# Fluorine and carbon demand of SiO₂ etching: limits and scaling

**Problem.** Silicon dioxide is etched in a CHF₃ plasma. Silicon leaves as SiF₄. Of the lattice oxygen atoms, a fraction $b$ leaves as CO₂, a fraction $c$ as COF₂ and the rest, $d=1-b-c$, as CO. Find the F/C ratio consumed in film-free etching, its limits, and the etch rate on either side of balance. Evaluate the case of mixed CO and CO₂ products.

## (a) Atom balance

Fractions count oxygen atoms, with $b,c,d\ge 0$. One SiO₂ unit supplies two oxygen atoms, so it yields $b$ CO₂, $2c$ COF₂ and $2d$ CO. The demand per unit is

$$N_C=b+2c+2(1-b-c)=2-b,\qquad N_F=4+2(2c)=4(1+c).$$

Hence

$$\boxed{R\equiv\frac{N_F}{N_C}=\frac{4(1+c)}{2-b}=\frac{4(1+c)}{1+c+d}}$$

The last form gives the bounds. Since $0\le d\le 1\le 1+c$, the ratio obeys $2\le R\le 4$. Pure CO gives 2. Every mixture without CO ($d=0$) gives 4, whatever its proportions of CO₂ and COF₂.

## (b) Dimensional analysis

Let $J_F$ and $J_C$ be the fluxes of fluorine and carbon atoms available for oxide removal or film growth, $n$ the number of SiO₂ units per volume, and $v$ the etch velocity. Atom counts are dimensionless. These four quantities contain length and time, so they form two groups:

$$u=\frac{nv}{J_C},\qquad x=\frac{J_F}{J_C},\qquad u=u(x;b,c,\varphi).$$

Here $\varphi$ is the F/C ratio of any film that forms, with $\varphi<R$. At fixed $x,b,c,\varphi$ the velocity scales as $v\propto J_C/n$.

## (c) Limits of the demand

**Small $b$, fixed $c$.** Expanding $1/(2-b)$ gives

$$R=2(1+c)\left[1+\frac b2+\frac{b^2}{4}+\dots\right].$$

**Large $b$, fixed $c$.** The upper end is $b=1-c$, where $d\to0$:

$$R=4\left[1-\frac{d}{1+c}+\dots\right].$$

**Crossover in $b$.** For $c=0$ the two linear forms are $2+b$ and $4-4(1-b)=4b$. They meet at $b=2/3$. There $R=3$, midway between its end values.

**Small and large $c$, fixed $b$.** $R$ is linear in $c$, so each expansion ends after its first correction:

$$R=\frac{4}{2-b}(1+c)=4-\frac{4d}{2-b}.$$

The midpoint between the end values lies at $c=(1-b)/2$.

**Both fractions small.** To first order $R=2+b+2c$. An oxygen atom diverted from CO to COF₂ therefore raises the ratio twice as much as one diverted to CO₂.

## (d) Limits of the etch rate

*Premises.* Removed oxygen leaves bound to carbon in the stated proportions. Surplus fluorine leaves without removing oxide. Surplus carbon forms a film CF$_\varphi$. The rates refer to the start of exposure, before a film alters the supply.

**Fluorine-rich, $x\ge R$.** Carbon sets the rate:

$$u=\frac1{2-b}.$$

The unused fluorine is $x-R$ atoms per carbon atom.

**Fluorine-poor, $\varphi\le x\le R$.** Let $J_D$ be the carbon flux entering the film. The two balances are

$$J_F=4(1+c)\,nv+\varphi J_D,\qquad J_C=(2-b)\,nv+J_D.$$

Their solution is

$$u=\frac{x-\varphi}{(2-b)(R-\varphi)},\qquad \frac{J_D}{J_C}=\frac{R-x}{R-\varphi}.$$

The film vanishes at $x=R$ for every $\varphi<R$, and both rate formulas then give $1/(2-b)$. This is the crossover between the regimes.

- **Near balance:** with $\varepsilon=R-x$, $u=\dfrac{1}{2-b}\left[1-\dfrac{\varepsilon}{R-\varphi}\right]$.
- **Near the stop of etching:** with $\delta=x-\varphi\to0$ at fixed $x<R$, $u=\dfrac{\delta}{(2-b)(R-x)}\left[1-\dfrac{\delta}{R-x}+\dots\right]$.
- **Small $\varphi$:** $u=\dfrac{x}{4(1+c)}\left[1-\varphi\left(\dfrac1x-\dfrac1R\right)+\dots\right]$.
- **Crossover in $\varphi$:** half the carbon enters the film when $\varphi=2x-R$, provided $x\ge R/2$.

At fixed $J_F$ and $\varphi>0$, the velocity rises as $J_C/[(2-b)n]$ at small $J_C$. Beyond $J_C=J_F/R$ it falls linearly, reaching zero at $J_C=J_F/\varphi$. The maximum is $v=J_F/[4(1+c)n]$, at balance.

## (e) CHF₃ with CO and CO₂ products

Set $c=0$. Let the supplied atoms arrive in the proportions of CHF₃. A fraction $\eta$ of the hydrogen leaves as HF and the rest as H₂. The fluorine left per carbon atom is

$$x=3-\eta.$$

Equating this to $R=4/(2-b)$ gives the balanced CO₂ fraction

$$b_*=\frac{2(1-\eta)}{3-\eta},\qquad\text{or}\qquad \eta_*=\frac{2-3b}{2-b}.$$

The balanced reaction, for $0\le b\le2/3$, is

$$\mathrm{SiO_2}+(2-b)\,\mathrm{CHF_3}\to\mathrm{SiF_4}+2(1-b)\,\mathrm{CO}+b\,\mathrm{CO_2}+(2-3b)\,\mathrm{HF}+b\,\mathrm{H_2}.$$

For $b>2/3$ the demand exceeds 3, and this supply leaves surplus carbon at every $\eta$.

**Small $\eta$:** $b_*=\frac23-\frac49\eta+\dots$

**Large $\eta$:** $b_*=(1-\eta)-\frac12(1-\eta)^2+\dots$

The leading linear forms $\frac23-\frac49\eta$ and $1-\eta$ cross at $\eta=3/5$, where the full expression gives $b_*=1/3$.

**Numbers for a model film.** The assumed parameters are:

- CO₂ fraction $b=$ 0.3
- film ratio $\varphi=$ 1
- carbon flux $J_C=$ 10¹⁶ cm⁻² s⁻¹
- oxide density $n=$ 2.3 × 10²² cm⁻³
- HF fractions $\eta=$ 0.2 and $\eta=$ 0.8 for the two cases

The demand is $R=$ 2.353. The small-$b$ series gives 2.300 through first order and 2.345 through second order. Balance lies at $\eta_*=$ 0.647.

| Quantity | $\eta=$ 0.2 | $\eta=\eta_*$ | $\eta=$ 0.8 |
|---|---:|---:|---:|
| Supply $x$ | 2.80 | 2.35 | 2.20 |
| Regime | fluorine-rich | balanced | fluorine-poor |
| $u=nv/J_C$ | 0.588 | 0.588 | 0.522 |
| Etch velocity (nm/s) | 2.56 | 2.56 | 2.27 |
| Unused F per C | 0.447 | 0 | 0 |
| Carbon fraction entering film | 0 | 0 | 0.113 |

In the fluorine-poor case the crossover film ratio is $2x-R=$ 2.05. The assumed $\varphi$ lies below it, so less than half the carbon enters the film.

The plot below shows the scaled etch rate $u$ against the supply ratio $x$ for three film ratios $\varphi$, with $b=$ 0.3 and $c=0$ held fixed. On the fluorine-poor side the rate rises linearly with $x$, and at a given $x$ it is lower for a film richer in fluorine. All three lines meet at $x=R=$ 2.35, beyond which the rate stays at $1/(2-b)=$ 0.588.

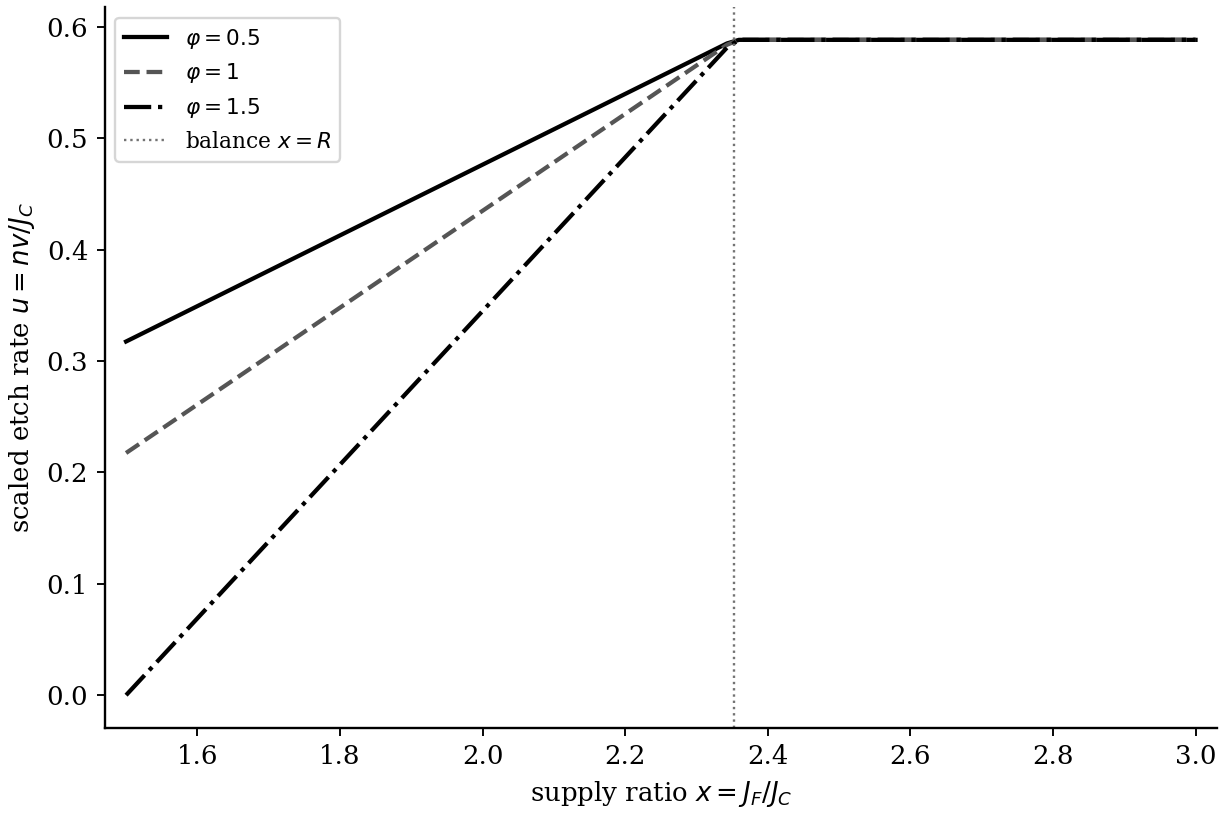

**Answer.** Film-free etching consumes $F/C=4(1+c)/(2-b)$. For the model CHF₃ case this is 2.35, and carbon is in surplus once the HF fraction exceeds 0.647.